\section*{Build-up of implanted primary ions at a receding surface}

In a sputter depth profile the primary ions remove target atoms, and they also come to rest below the surface. The receding surface therefore uncovers ions that were implanted earlier. We want the concentration of these ions at the surface as a function of the eroded depth.

\subsection*{Conventions and premises}

The target is flat, laterally uniform and semi-infinite. It has the atomic density $n$ and initially contains none of the primary species. The beam arrives at normal incidence with a constant flux $J$ (ions per area and time), so the fluence after a time $t$ is $\Phi=Jt$.

Depths are counted positive into the solid. The eroded depth is $z$, and $x$ is the depth below the \emph{present} surface, so a point at $x$ lies $z+x$ below the original surface. The number of implanted atoms per volume is $C(x,z)$, and the surface concentration is $C_s(z)=C(0,z)$.

\begin{description}
\item[P1, constant yield.] Each incident ion removes on average $Y$ atoms, and $Y$ does not change with fluence.
\item[P2, fixed range distribution.] An ion stops between $x$ and $x+dx$ below the surface that it meets with probability $g(x)\,dx$, where
\begin{equation}
g(x)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(x-R_p)^2}{2\sigma^2}\right].
\label{eq:g}
\end{equation}
The projected range $R_p>0$ and the straggle $\sigma\equiv\Delta R_p$ are the centre and the standard deviation of the full Gaussian. The part of the Gaussian at $x<0$ stands for ions that are not retained.
\item[P3, no redistribution.] An implanted atom stays in the layer in which it stopped: there is no diffusion, segregation or collisional mixing. It leaves when the surface reaches that layer, so the sputtered material has the composition of the surface.
\item[P4, dilute implant.] We take the limit $C\ll n$, in which the implanted atoms add no volume to the target. Problem 6 replaces this premise.
\end{description}

The error function and its complement are
\begin{equation}
\operatorname{erf}(a)=\frac{2}{\sqrt{\pi}}\int_0^a e^{-b^2}\,db,
\qquad
\operatorname{erfc}(a)=1-\operatorname{erf}(a).
\label{eq:erf}
\end{equation}
The error function is odd, increases monotonically and tends to 1 as $a\to\infty$.

\subsection*{Problem 1. Erosion and stopping}

(a) Express the eroded depth through the fluence, and find the erosion rate. (b) Find the probability $G(x)$ that an ion stops between the surface and the depth $x$. (c) Find the probability $\eta$ that it stops anywhere in the solid.

\paragraph{Solution.}
(a) A fluence $d\Phi$ removes $Y\,d\Phi$ atoms per area. By P4 a layer of thickness $dz$ holds $n\,dz$ atoms per area, so $n\,dz=Y\,d\Phi$. With constant $Y$ the depth and the erosion rate $v$ are
\begin{equation}
z=\frac{Y\Phi}{n},\qquad v=\frac{dz}{dt}=\frac{YJ}{n}.
\label{eq:clock}
\end{equation}
Read backwards, this says that $(n/Y)\,dz$ ions per area arrive while the surface recedes by $dz$.

(b) Integrate Eq.~\eqref{eq:g} with the substitution $b=(u-R_p)/(\sqrt2\,\sigma)$. The lower limit gives $-\operatorname{erf}[-R_p/(\sqrt2\,\sigma)]$, which is positive because the error function is odd:
\begin{equation}
G(x)=\int_0^x g(u)\,du
=\frac12\left\{\operatorname{erf}\left[\frac{x-R_p}{\sqrt2\,\sigma}\right]+\operatorname{erf}\left[\frac{R_p}{\sqrt2\,\sigma}\right]\right\}.
\label{eq:G}
\end{equation}

(c) Letting $x\to\infty$ gives
\begin{equation}
\eta=\frac12\left\{1+\operatorname{erf}\left[\frac{R_p}{\sqrt2\,\sigma}\right]\right\}.
\label{eq:eta}
\end{equation}
Since $R_p>0$, we have $1/2<\eta<1$. The function $G$ rises monotonically from 0 to $\eta$.

\subsection*{Problem 2. The profile below the moving surface}

(a) Add up the ions implanted at all earlier stages to obtain $C(x,z)$. (b) Find the transport equation that this profile obeys, and its form at small $z$. (c) Locate the maximum of the profile.

\paragraph{Solution.}
(a) Consider the layer that now lies at depth $x$. At an earlier stage, when the eroded depth was $z'$, the same layer lay $x+z-z'$ below the surface. During the erosion from $z'$ to $z'+dz'$ the target received $(n/Y)\,dz'$ ions per area, and by P2 they raised the concentration in this layer by $(n/Y)\,g(x+z-z')\,dz'$. By P3 all these contributions are still in the layer, so they add. With $u=x+z-z'$,
\begin{equation}
C(x,z)=\frac nY\int_0^z g(x+z-z')\,dz'
=\frac nY\int_x^{x+z}g(u)\,du
=\frac nY\,[G(x+z)-G(x)].
\label{eq:sum}
\end{equation}
The layer has collected the part of the range distribution through which it has travelled on its way from depth $x+z$ to depth $x$. When we insert Eq.~\eqref{eq:G}, the constant terms cancel:
\begin{equation}
C(x,z)=\frac{n}{2Y}\left\{\operatorname{erf}\left[\frac{x+z-R_p}{\sqrt2\,\sigma}\right]-\operatorname{erf}\left[\frac{x-R_p}{\sqrt2\,\sigma}\right]\right\}.
\label{eq:profile}
\end{equation}
The difference of the two values of $G$ in Eq.~\eqref{eq:sum} is less than $\eta$, so $C/n<1/Y$ at every depth and fluence. A yield $Y\gg1$ is therefore sufficient for P4.

(b) Equation~\eqref{eq:sum} gives $\partial C/\partial z=(n/Y)\,g(x+z)$ and $\partial C/\partial x=(n/Y)[g(x+z)-g(x)]$. Hence
\begin{equation}
\frac{\partial C}{\partial z}=\frac{\partial C}{\partial x}+\frac nY\,g(x),\qquad C(x,0)=0.
\label{eq:transport}
\end{equation}
The first term on the right carries the profile towards the surface, and the second is the supply from the beam. To first order in $z$ the profile is $(n/Y)\,z\,g(x)=\Phi\,g(x)$, which is the implant in a target that does not erode.

(c) The slope $\partial C/\partial x$ has the sign of
\begin{equation}
\ln\frac{g(x+z)}{g(x)}=\frac{z}{\sigma^2}\left(R_p-\frac z2-x\right).
\label{eq:slopesign}
\end{equation}
For $0<z<2R_p$ the maximum is thus buried, with position and height
\begin{equation}
x_{\max}=R_p-\frac z2,\qquad
C_{\max}=\frac nY\operatorname{erf}\left[\frac{z}{2\sqrt2\,\sigma}\right].
\label{eq:peak}
\end{equation}
It approaches the surface at half the erosion rate and arrives there at $z=2R_p$. From then on the concentration falls monotonically from the surface inwards.

\subsection*{Problem 3. The surface concentration}

(a) Find $C_s(z)$. (b) Where does it rise most steeply? (c) Suppose that a recorded signal is proportional to $C_s$, with an unknown constant factor, and that the depth scale is known. Obtain $R_p$ and $\sigma$ from the signal.

\paragraph{Solution.}
(a) Set $x=0$ in Eq.~\eqref{eq:sum}. Since $G(0)=0$, the surface concentration is $C_s=(n/Y)\,G(z)$. Written out, with $\sigma=\Delta R_p$, this is the build-up law
\begin{equation}
\boxed{C_s(z)=\frac{n}{2Y}\left\{\operatorname{erf}\left[\frac{z-R_p}{\sqrt2\,\Delta R_p}\right]+\operatorname{erf}\left[\frac{R_p}{\sqrt2\,\Delta R_p}\right]\right\}}
\label{eq:main}
\end{equation}
under the premises P1 to P4. At $z=0$ the two error functions cancel, as they must for a target that starts free of the primary species.

(b) Differentiation returns the range distribution:
\begin{equation}
\frac{dC_s}{dz}=\frac nY\,g(z).
\label{eq:slope}
\end{equation}
The slope is positive, so $C_s$ rises monotonically. The rise is steepest at $z=R_p$, where the slope is $n/(\sqrt{2\pi}\,\sigma Y)$.

(c) The depth of steepest rise gives $R_p$. Let $m_p$ be the slope of the signal there and $m_0$ its slope at $z=0$. The unknown factor cancels in their ratio, and Eq.~\eqref{eq:slope} gives $m_p/m_0=\exp[R_p^2/(2\sigma^2)]$. Therefore
\begin{equation}
\sigma=\frac{R_p}{\sqrt{2\ln(m_p/m_0)}}.
\label{eq:invert}
\end{equation}

\subsection*{Problem 4. Saturation}

(a) Find the plateau $C_\infty$ of the surface concentration. (b) Find the relative deficit $\delta=1-C_s/C_\infty$, and bound it at $z=R_p+2\sigma$ for any ratio $R_p/\sigma$. (c) How close is $C_s$ to $n/Y$ at that depth if $R_p\ge2\sigma$? (d) How do the depth and the fluence needed for saturation depend on the yield?

\paragraph{Solution.}
(a) As $z\to\infty$, $G(z)$ tends to $\eta$, so
\begin{equation}
C_\infty=\eta\,\frac nY.
\label{eq:plateau}
\end{equation}
The plateau falls short of $n/Y$ by the fraction $1-\eta$ of ions that are not retained.

(b) Subtracting Eq.~\eqref{eq:G} from Eq.~\eqref{eq:eta} and dividing by $\eta$ gives
\begin{equation}
\delta(z)=\frac{\eta-G(z)}{\eta}=\frac{1}{2\eta}\operatorname{erfc}\left[\frac{z-R_p}{\sqrt2\,\sigma}\right].
\label{eq:deficit}
\end{equation}
At $z=R_p+k\sigma$ the deficit is $q_k/\eta$, with $q_k=\frac12\operatorname{erfc}(k/\sqrt2)$. The first three values are $q_1=15.9\,\%$, $q_2=2.28\,\%$ and $q_3=0.135\,\%$. Because $1/2<\eta<1$, the deficit lies between $q_k$ and $2q_k$. One straggle beyond the projected range it still exceeds $q_1$. Two straggles beyond, it lies between $2.28\,\%$ and $4.55\,\%$. We accordingly define the saturation depth as
\begin{equation}
z_{\mathrm{sat}}=R_p+2\,\Delta R_p.
\label{eq:zsat}
\end{equation}

(c) At this depth $C_s=(n/Y)(\eta-q_2)$. For $R_p\ge2\sigma$, Eq.~\eqref{eq:eta} gives $\eta\ge1-q_2$, and so
\begin{equation}
\frac nY\operatorname{erf}(\sqrt2)\le C_s(z_{\mathrm{sat}})<\frac nY,
\qquad \operatorname{erf}(\sqrt2)=1-2q_2=0.954.
\label{eq:near}
\end{equation}
In this sense the surface concentration saturates near $n/Y$ after a depth of about $R_p+2\,\Delta R_p$.

(d) Equation~\eqref{eq:deficit} contains neither $n$ nor $Y$. At a fixed range distribution, the depth needed to reach a given fraction of the plateau is therefore independent of the yield. The fluence and the time follow from Eq.~\eqref{eq:clock} and are proportional to $1/Y$:
\begin{equation}
\Phi_{\mathrm{sat}}=\frac nY\,(R_p+2\sigma),\qquad t_{\mathrm{sat}}=\frac{\Phi_{\mathrm{sat}}}{J}.
\label{eq:fluence}
\end{equation}

\subsection*{Problem 5. Counting the implanted atoms}

Let $N(z)=\int_0^\infty C(x,z)\,dx$ be the number of implanted atoms per area that are still in the target. (a) Derive a balance equation for $N$ and interpret the plateau with it. (b) Find $N(z)$ and its limit for deep erosion.

\paragraph{Solution.}
(a) Integrate Eq.~\eqref{eq:transport} over $x$ from 0 to $\infty$. The profile vanishes at large depth, so the term $\partial C/\partial x$ contributes $-C_s$, while the source contributes $\eta n/Y$. Using Eq.~\eqref{eq:clock} for the second form,
\begin{equation}
\frac{dN}{dz}=C_\infty-C_s(z),\qquad
\frac{dN}{d\Phi}=\eta-Y\,\frac{C_s}{n}.
\label{eq:balance}
\end{equation}
Each incident ion adds on average $\eta$ implanted atoms. It also removes $Y$ atoms, of which the fraction $C_s/n$ are implanted ones. The plateau~\eqref{eq:plateau} is the concentration at which gain and loss are equal. This argument makes no use of the Gaussian shape, so Eq.~\eqref{eq:plateau} holds for any fixed range distribution with retained fraction $\eta$.

(b) The first form of Eq.~\eqref{eq:balance} says that $N$ is the area between the plateau and the build-up curve. Integration by parts gives
\begin{equation}
N(z)=\frac nY\int_0^z[\eta-G(u)]\,du
=\frac nY\left\{z\,[\eta-G(z)]+\int_0^z u\,g(u)\,du\right\}.
\label{eq:parts}
\end{equation}
The Gaussian obeys $u\,g(u)=R_p\,g(u)-\sigma^2\,dg/du$, so
\begin{equation}
N(z)=\frac nY\left\{z\,[\eta-G(z)]+R_p\,G(z)+\sigma^2\,[g(0)-g(z)]\right\}.
\label{eq:N}
\end{equation}
For $z\to\infty$ the first term vanishes, because the complementary error function in Eq.~\eqref{eq:deficit} decays faster than $1/z$. What remains is
\begin{equation}
N_\infty=C_\infty\,\bar x,\qquad
\bar x=\frac1\eta\int_0^\infty u\,g(u)\,du=R_p+\frac{\sigma^2g(0)}{\eta},
\label{eq:Ninf}
\end{equation}
where $\bar x$ is the mean stopping depth of the retained ions. These atoms form the stationary profile that follows from Eq.~\eqref{eq:profile},
\begin{equation}
C(x,\infty)=\frac{n}{2Y}\operatorname{erfc}\left[\frac{x-R_p}{\sqrt2\,\sigma}\right],
\label{eq:steady}
\end{equation}
which travels into the target with the surface.

\subsection*{Problem 6. Giving the implanted atoms a volume}

Keep P1 to P3 and replace P4 as follows. Every atom, implanted or not, occupies the volume $1/n$. The material makes room by expanding along the depth axis, and its layers keep their order. The yield $Y$ counts sputtered atoms of both kinds and exceeds $\eta$. Let $z$ now be the original depth of the layer that has reached the surface, which is the thickness of original target consumed.

(a) Find the fluence $\Phi_V(z)$ needed to consume this thickness. (b) Find $C_s(z)$. (c) Bound the error that P4 makes in the fluence, and find the depth of the crater.

\paragraph{Solution.}
(a) Mark a layer at the present depth $x$. The slab above it holds $nx$ atoms per area. A fluence $d\Phi$ adds $G(x)\,d\Phi$ atoms to this slab and removes $Y\,d\Phi$ from it, so the marked layer moves according to
\begin{equation}
n\,\frac{dx}{d\Phi}=G(x)-Y.
\label{eq:marker}
\end{equation}
The right side is negative, since $G<\eta<Y$. A layer that starts at $x=z$ therefore reaches the surface, and it does so at the fluence
\begin{equation}
\Phi_V(z)=n\int_0^z\frac{dx}{Y-G(x)}.
\label{eq:phiV}
\end{equation}

(b) While the consumed thickness grows by $dz$, the beam removes $Y\,d\Phi_V$ atoms per area, of which $n\,dz$ are original target atoms. The rest are implanted atoms, and by P3 their share of the sputtered material equals their atomic fraction at the surface:
\begin{equation}
\frac{C_s}{n}=1-\frac nY\,\frac{dz}{d\Phi_V}=1-\frac{Y-G(z)}{Y}=\frac{G(z)}{Y}.
\label{eq:same}
\end{equation}
This is Eq.~\eqref{eq:main} again. With $z$ read as the consumed thickness and $Y$ as the total yield, the build-up law, the plateau and the saturation depth carry over unchanged to this model of finite concentration.

(c) What changes is the relation between depth and fluence. For $x>0$ the denominator in Eq.~\eqref{eq:phiV} lies between $Y-\eta$ and $Y$. Compared with the dilute value $\Phi=nz/Y$,
\begin{equation}
0<\frac{\Phi_V}{\Phi}-1<\frac{\eta}{Y-\eta}.
\label{eq:bound}
\end{equation}
Premise P4 thus underestimates the fluence, by a relative amount that vanishes at least as fast as $1/Y$ for large yield. The target suffers a net loss of $(Y-\eta)\,\Phi_V$ atoms per area, so the crater has the depth
\begin{equation}
d=\frac{(Y-\eta)\,\Phi_V}{n}.
\label{eq:crater}
\end{equation}
The upper bound in Eq.~\eqref{eq:bound} makes $d<z$: the retained atoms replace part of the consumed volume.

\subsection*{Problem 7. 15 keV Ga$^+$ on a Cu interconnect}

A 15~keV Ga$^+$ beam with a current $I=10$~pA is rastered uniformly, at normal incidence, over a square of side $L=5~\mu$m on a wide Cu interconnect. The profile is stopped at $z_{\mathrm{end}}=50$~nm. Represent the interconnect by a model metal line that is thick enough to count as semi-infinite, with the assumed parameters
\begin{equation}
n=85~\mathrm{nm^{-3}},\qquad Y=8,\qquad R_p=5~\mathrm{nm},\qquad \Delta R_p=3~\mathrm{nm}.
\label{eq:params}
\end{equation}
The ion species and its energy enter through the last three. All results below belong to this model line. For conversion, $1~\mathrm{nm^{-2}}=10^{14}~\mathrm{cm^{-2}}$ and $1~\mathrm{nm^{-3}}=10^{21}~\mathrm{cm^{-3}}$.

Using P1 to P4, find (a) the flux and the erosion rate, (b) the Ga plateau and the course of the build-up, and (c) the Ga left in the line at the end. Then find (d) the effect of the volume of the Ga atoms and (e) the effect of halving the yield at the same range distribution. (f) From what depth on is the Ga surface concentration above $99\,\%$ of its plateau?

\paragraph{Solution.}
(a) Each ion carries one elementary charge $e$, so the flux averaged over the raster is $J=I/(eL^2)=2.50~\mathrm{nm^{-2}\,s^{-1}}$. Equation~\eqref{eq:clock} gives the erosion rate $v=0.235$~nm/s.

(b) With $R_p/\sigma=1.67$, Eq.~\eqref{eq:eta} gives $\eta=0.952$. The concentration scale is $n/Y=10.6~\mathrm{nm^{-3}}$, and the plateau is
\begin{equation}
C_\infty=10.1~\mathrm{nm^{-3}},\qquad
\frac{C_\infty}{n}=11.9\,\%.
\label{eq:numplateau}
\end{equation}
Equations~\eqref{eq:clock} and~\eqref{eq:main} give the approach to it:

\begin{center}
\begin{tabular}{lccccc}
\hline
Stage & $z$ (nm) & $\Phi$ (nm$^{-2}$) & $t$ (s) & $C_s/n$ (\%) & $C_s/C_\infty$ (\%)\\
\hline
$R_p-\sigma$ & 2.0 & 21.2 & 8.5 & 1.39 & 11.6\\
$R_p$ & 5.0 & 53.1 & 21.3 & 5.65 & 47.5\\
$R_p+\sigma$ & 8.0 & 85 & 34.0 & 9.92 & 83.3\\
$R_p+2\sigma$ & 11.0 & 117 & 46.8 & 11.62 & 97.6\\
$R_p+3\sigma$ & 14.0 & 149 & 59.6 & 11.89 & 99.9\\
\hline
\end{tabular}
\end{center}

The saturation depth $z_{\mathrm{sat}}=11$~nm is reached after 46.8~s. The deficit there is $2.39\,\%$, inside the bounds of Problem 4.

(c) The whole profile takes a fluence of $531~\mathrm{nm^{-2}}$. Equation~\eqref{eq:N} gives $N(z_{\mathrm{end}})=53.8~\mathrm{nm^{-2}}$, which agrees to the figures shown with the limit $N_\infty=C_\infty\bar x$ for $\bar x=5.31$~nm. The line keeps $10.1\,\%$ of the Ga delivered. The rest was either not retained on arrival or sputtered away later.

(d) By Problem 6 the Ga fractions in the table remain valid as functions of the consumed thickness. Equation~\eqref{eq:bound} limits the increase in fluence to $13.5\,\%$. Numerical integration of Eq.~\eqref{eq:phiV} up to $z_{\mathrm{sat}}$ gives $\Phi_V=125~\mathrm{nm^{-2}}$, an increase of $6.78\,\%$. Saturation then takes 50.0~s, and by Eq.~\eqref{eq:crater} the crater is 10.3~nm deep at that moment.

(e) Halving the yield doubles the plateau to an atomic fraction of $23.8\,\%$ and doubles the dilute saturation fluence to $234~\mathrm{nm^{-2}}$. The bound on the fluence correction grows to $31.2\,\%$. The saturation depth stays at 11~nm, because Eq.~\eqref{eq:deficit} does not contain $Y$.

How does the yield change the course of the build-up? The figure shows the Ga fraction $C_s/n$ from Eq.~\eqref{eq:main} against the eroded depth for $Y=8$ and $Y=4$, with $R_p=5$~nm and $\Delta R_p=3$~nm held fixed. The curves differ only by a factor of 2 in height: both rise most steeply at $R_p$, and both reach $97.6\,\%$ of their own plateau $\eta/Y$ at $z_{\mathrm{sat}}=11$~nm.

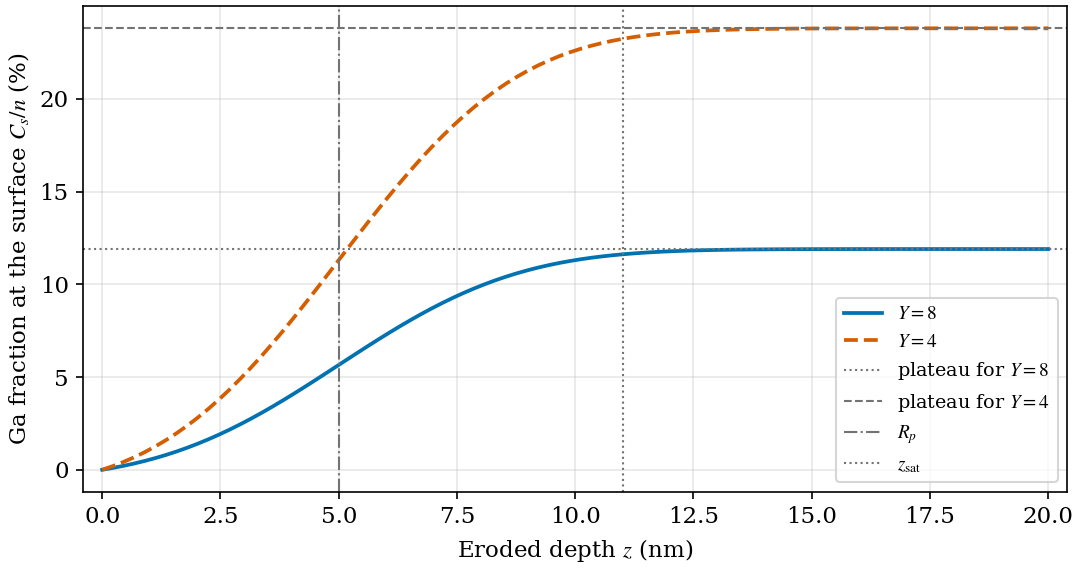

(f) Solving Eq.~\eqref{eq:deficit} for $\delta=1\,\%$ gives $z=12.0$~nm, for either yield. The first $24.1\,\%$ of the profile is therefore recorded while the Ga content of the surface is still climbing to this level. Over the remaining depth, the model line with $Y=8$ presents a surface whose Ga concentration stays between $99\,\%$ of the plateau and the plateau itself, an atomic fraction of $\eta/Y=11.9\,\%$.